# Defect level under clustered defects

A die that passes a test can still contain a fault that the test does not reach. Such a die is an *escape*, and the *defect level* DL is the fraction of passed dies that are escapes. A die with two regions and one shared random factor is enough to show how the clustering of faults changes this fraction.

## 1. Two regions and one random factor

Represent the peripheral logic of a DRAM die by a model with four premises.

1. The logic consists of a tested region with $K_1$ faults and an untested region with $K_2$ faults.
2. The die is good when $K=K_1+K_2=0$ and bad otherwise. There is no repair, and the memory array lies outside the model.
3. The tester passes a die with $K_1=0$ and rejects any other. Every good die therefore passes.
4. Each die draws one standard normal variable $z$, which sets its fault intensity $x=z^2$. Given $x$, the counts $K_1$ and $K_2$ are independent Poisson variables with means $TLx$ and $(1-T)Lx$, where $L>0$ and $0\le T\le1$.

Angle brackets denote averages over dies. Since $\langle z^2\rangle=1$ and $\langle z^4\rangle=3$, the intensity has mean 1 and variance 2. Thus $L$ is the mean number of faults per die, and the *fault coverage* $T$ is the share of that mean in the tested region. Two regions are the fewest that allow both a rejection and an escape, because a rejection needs a tested region and an escape needs an untested one.

For the numbers, take an assumed mean $L$ = 0.4 and a coverage $T$ = 0.95. The Gaussian factor is also assumed, so all numerical results belong to the model. The *Poisson reference* is the same die with $x=1$ throughout.

Define the yield $Y=\Pr(K=0)$ and the pass probability $P=\Pr(K_1=0)$.

> **Predict.** Is the defect level equal to $P-Y$?

The difference $P-Y$ counts escapes as a fraction of all dies. The defect level counts them as a fraction of passed dies, so we divide by $P$:

$$\mathrm{DL}=\frac{P-Y}{P}=1-\frac{Y}{P}. \tag{1}$$

In the Poisson reference, $Y=e^{-L}$ and $P=e^{-TL}$, which gives

$$\mathrm{DL}_{\mathrm P}=1-e^{-(1-T)L}. \tag{2}$$

To first order in $1-T$, this is $(1-T)L$.

## 2. One integral gives the yield

> **Predict.** At the same mean $L$, does a fluctuating intensity raise or lower the yield?

A region with conditional mean count $sx$ is free of faults with probability $e^{-sx}$. Averaging over dies is a Gaussian integral:

$$g(s)=\langle e^{-sx}\rangle=\int_{-\infty}^{\infty}\frac{e^{-(1+2s)z^2/2}}{\sqrt{2\pi}}\,dz=\frac{1}{\sqrt{1+2s}}. \tag{3}$$

The whole die has $s=L$ and the tested region has $s=TL$, so

$$Y=\frac{1}{\sqrt{1+2L}},\qquad P=\frac{1}{\sqrt{1+2TL}}.$$

Because $\ln(1+2L)<2L$, the yield exceeds $e^{-L}$: the same mean number of faults falls on fewer dies. Here $Y$ = 0.7454, against 0.6703 for the Poisson reference.

The full distribution of $K$ follows from the integral $\int_{-\infty}^{\infty}z^{2k}e^{-bz^2}dz=\Gamma(k+\tfrac12)\,b^{-k-1/2}$ with $b=L+\tfrac12$:

$$\Pr(K=k)=\left\langle\frac{(Lx)^k e^{-Lx}}{k!}\right\rangle=\frac{\Gamma(k+\frac12)}{k!\,\Gamma(\frac12)}\,\frac{(2L)^k}{(1+2L)^{k+1/2}}.$$

The negative-binomial law with mean $L$ and clustering parameter $a>0$ is defined by

$$p_k=\frac{\Gamma(k+a)}{k!\,\Gamma(a)}\,\frac{(L/a)^k}{(1+L/a)^{k+a}}. \tag{4}$$

Its variance is $L+L^2/a$. In this convention a small $a$ means strong clustering, and $a\to\infty$ gives the Poisson law.

> **Predict.** Which value of $a$ has the Gaussian factor produced?

The two distributions agree term by term for $a=\tfrac12$. The variance of the fault count is then $L+2L^2$ = 0.720, compared with the Poisson variance 0.4.

## 3. Four kinds of die

Each region is either clean or faulty, so there are four outcomes. Both regions are clean with probability $g(L)$. Subtracting this from the probability that one named region is clean leaves the probability that it is clean while the other is faulty. The fourth probability follows because the four sum to 1.

| Tested region | Untested region | Fate | Probability | Clustered | Poisson |
|---|---|---|---|---|---|
| clean | clean | good, passed | $g(L)$ | 0.7454 | 0.6703 |
| clean | faulty | escape | $g(TL)-g(L)$ | 0.0084 | 0.0135 |
| faulty | clean | rejected | $g((1-T)L)-g(L)$ | 0.2352 | 0.3099 |
| faulty | faulty | rejected | $1-g(TL)-g((1-T)L)+g(L)$ | 0.0110 | 0.0063 |

The Poisson column uses $e^{-s}$ in place of $g(s)$.

> **Predict.** In the clustered model, is the last probability larger or smaller than the product of the two separate probabilities of being faulty?

The separate probabilities are $q_1=1-g(TL)$ and $q_2=1-g((1-T)L)$. The last entry minus $q_1q_2$ equals $g(L)-g(TL)\,g((1-T)L)$. For $0<T<1$ this difference is positive, since

$$(1+2TL)\,[1+2(1-T)L]=1+2L+4T(1-T)L^2>1+2L.$$

A fault in the untested region therefore makes a fault in the tested region more likely. Of the dies with a faulty untested region, the tester rejects 56.6 % in the clustered model and 31.6 % in the Poisson reference.

The first two rows of the table, inserted in (1), solve the model:

$$\mathrm{DL}=1-\sqrt{\frac{1+2TL}{1+2L}}. \tag{5}$$

Its value is 1.117 %, against $\mathrm{DL}_{\mathrm P}$ = 1.980 %.

## 4. What a pass says about the die

> **Predict.** Before the test, $z$ has variance 1. What is its distribution among the dies that pass?

By Bayes' theorem, the original density is multiplied by the conditional pass probability $e^{-TLz^2}$ and divided by $P$:

$$f(z\mid\text{pass})=\sqrt{\frac{1+2TL}{2\pi}}\;e^{-(1+2TL)z^2/2}.$$

This is again a Gaussian with zero mean, now with variance $1/(1+2TL)$. The mean intensity $\langle z^2\rangle$ of the passed dies has thus dropped from 1 to 0.568. Their mean number of hidden faults is

$$m=\frac{(1-T)L}{1+2TL},$$

which is 0.01136, compared with $(1-T)L$ = 0.02000 before the test.

Among passed dies the untested region has the form treated in (3), with $m$ in place of $s$. Hence $\mathrm{DL}=1-g(m)$. Since $1+2m=(1+2L)/(1+2TL)$, this second route returns (5).

> **Predict.** Give each region its own independent Gaussian factor. Each region still has clustered faults. Does the reduction of the defect level survive?

The two counts are now independent, so a pass carries no information about $K_2$. The defect level becomes

$$q_2=1-\frac{1}{\sqrt{1+2(1-T)L}},$$

which is 1.942 %. To first order in $1-T$ it equals $(1-T)L$, the Poisson value. Any reduction at first order must therefore come from the sharing of the factor between the two regions.

## 5. Near full coverage

Return to the shared factor.

> **Predict.** As $T\to1$, the mean intensity of the passed dies tends to $1/(1+2L)$. Which power of the yield is this, and what slope does it suggest for DL against $1-T$?

The limit is $Y^2$, which suggests the linear form

$$u=\frac{(1-T)L}{1+2L}=(1-T)L\,Y^2.$$

To confirm it, write the ratio under the root in (5) as $1-2u$. Then $(1-\mathrm{DL})^2=1-2u$, or

$$u=\mathrm{DL}\left(1-\tfrac12\mathrm{DL}\right). \tag{6}$$

The linear form thus falls short of DL by the fraction $\tfrac12\mathrm{DL}$, which vanishes as $T\to1$. At $T$ = 0.95 the shortfall is 0.559 % of DL.

| $T$ | DL from (5), % | $u$, % | $\mathrm{DL}_{\mathrm P}$, % | $\mathrm{DL}/\mathrm{DL}_{\mathrm P}$ |
|---|---|---|---|---|
| 0.5 | 11.81 | 11.11 | 18.13 | 0.651 |
| 0.9 | 2.247 | 2.222 | 3.921 | 0.573 |
| 0.95 | 1.117 | 1.111 | 1.980 | 0.564 |
| 0.99 | 0.2225 | 0.2222 | 0.3992 | 0.557 |

The last column approaches $Y^2$ = 0.556.

## 6. The general statement

Now let the fault count follow (4) with any $a>0$. Assume that each fault is detected independently with the same probability $T$, whatever the number of faults on the die. As before, any fault makes the die bad, and a die passes when no fault is detected.

The two-region model meets these premises. Two independent Poisson counts, conditioned on their sum, divide binomially, here with probability $T$ for the tested region. That probability does not depend on $x$, so it survives the average over dies.

> **Predict.** With what probability does a die carrying $k$ faults pass, and which sum then gives $P$?

All $k$ faults must be missed, which has probability $(1-T)^k$. Hence $P=\sum_k p_k(1-T)^k$. Apply the binomial series

$$\sum_{k=0}^{\infty}\frac{\Gamma(k+a)}{k!\,\Gamma(a)}\,y^k=(1-y)^{-a},\qquad y=\frac{(1-T)L/a}{1+L/a}<1.$$

Because $1-y=(1+TL/a)/(1+L/a)$, the pass probability and the yield $Y=p_0$ are

$$P=\left(1+\frac{TL}{a}\right)^{-a},\qquad Y=\left(1+\frac{L}{a}\right)^{-a}.$$

Equation (1) gives the general result:

$$\boxed{\mathrm{DL}=1-\left(\frac{1+TL/a}{1+L/a}\right)^{a}} \tag{7}$$

For $a=\tfrac12$ it is identical to (5) at every $T$ and $L$.

> **Predict.** What replaces the factor $Y^2$ of the small model?

The factor was $1/(1+2L)$, and its general form is $1/(1+L/a)=Y^{1/a}$. With

$$u=(1-T)L\,Y^{1/a},$$

the ratio in (7) is $1-u/a$, and expansion in $u$ gives

$$\mathrm{DL}=1-\left(1-\frac ua\right)^a=u+\frac{1-a}{2a}\,u^2+O(u^3). \tag{8}$$

As $T\to1$ at fixed $L$ and $a$, therefore, $\mathrm{DL}\approx(1-T)L\,Y^{1/a}$. This is the Poisson value $(1-T)L$ multiplied by a factor smaller than 1.

The next table keeps $L$ = 0.4 and $T$ = 0.95 and adds two further assumed values of $a$.

| $a$ | $Y$ | $Y^{1/a}$ | $u$, % | DL from (7), % |
|---|---|---|---|---|
| 0.5 | 0.745 | 0.556 | 1.111 | 1.117 |
| 2 | 0.694 | 0.833 | 1.667 | 1.660 |
| 10 | 0.676 | 0.962 | 1.923 | 1.907 |
| $\infty$ | 0.670 | 1 | 2.000 | 1.980 |

The linear form lies below DL in the first row and above it in the others, in agreement with the sign of the quadratic term in (8).

## 7. Below the Poisson value at intermediate coverage

> **Predict.** Clustering raised the yield. If the Poisson model is adjusted to have the same yield, does the clustered model still have the lower defect level?

Regard the pass probability as a function $P(t)$ of a running coverage $t$, with $P(0)=1$ and $P(1)=Y$. Its logarithm falls at the rate

$$r(t)=-\frac{d\ln P}{dt}=\frac{L}{1+tL/a}.$$

Equation (1) then becomes

$$-\ln(1-\mathrm{DL})=\int_T^1 r(t)\,dt. \tag{9}$$

For $t>0$ the rate increases with $a$, so stronger clustering lowers DL at fixed $L$ and fixed $T<1$.

For finite $a$ the rate decreases with $t$. When $0<T<1$, its average over $[T,1]$ is therefore smaller than its average over $[0,1]$. The latter average is $-\ln Y$, which in turn is smaller than $r(0)=L$. Inserting these bounds in (9) gives

$$\mathrm{DL}<1-Y^{1-T}<1-e^{-(1-T)L}<(1-T)L. \tag{10}$$

The second member is (2) with the mean replaced by $-\ln Y$, so it is the defect level of a Poisson model with the same yield. The clustered model is lower in this comparison too. For the two-region die the four members are 1.12 %, 1.46 %, 1.98 % and 2 %.

## 8. Two consequences

> **Predict.** For a small target defect level $D$, by what factor does clustering enlarge the permitted uncovered fraction $1-T$ at fixed $L$?

Solving (7) and (2) for the uncovered fraction, with $0<D<1-Y$, gives

$$1-T=\left(1+\frac aL\right)\left[1-(1-D)^{1/a}\right],\qquad (1-T)_{\mathrm P}=-\frac{\ln(1-D)}{L}.$$

As $D\to0$, the ratio of the two tends to $1+L/a=Y^{-1/a}$. For a target $D$ = 0.0005, the two-region die needs a coverage of 99.775 %, while the Poisson reference needs 99.875 %. The uncovered fractions differ by a factor of 1.80.

> **Predict.** Hold the coverage fixed, with $0<T<1$, and let $L$ grow without bound. Does the defect level approach 1?

It does in the Poisson reference, by (2). In (7), however, the ratio $(a+TL)/(a+L)$ decreases monotonically to $T$, so DL rises toward the ceiling

$$\lim_{L\to\infty}\mathrm{DL}=1-T^{a}.$$

In the two-region model, the mean intensity $1/(1+2TL)$ of the passed dies falls as $L$ grows, and their mean hidden count $m$ tends to the finite value $(1-T)/(2T)$. With $a=\tfrac12$ and $T$ = 0.95, the defect level stays below its ceiling of 2.53 % for every finite $L$.

How does the strength of the clustering shape the rise of the defect level with $L$? The plot shows (7) at $T$ = 0.95 for $a=\tfrac12$, 2 and 10, together with the Poisson reference (2), on logarithmic axes. All four curves start along $(1-T)L$, but the smaller $a$ is, the earlier the curve bends away and the lower its ceiling $1-T^a$ lies, while the Poisson curve climbs until nearly every passed die is an escape.

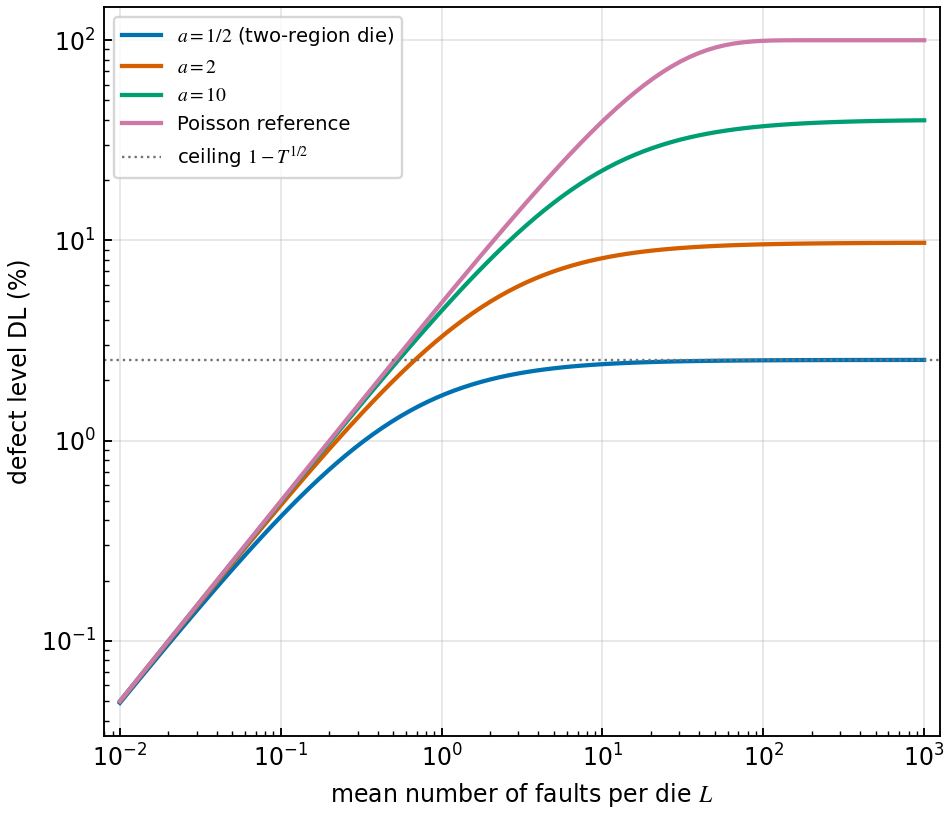

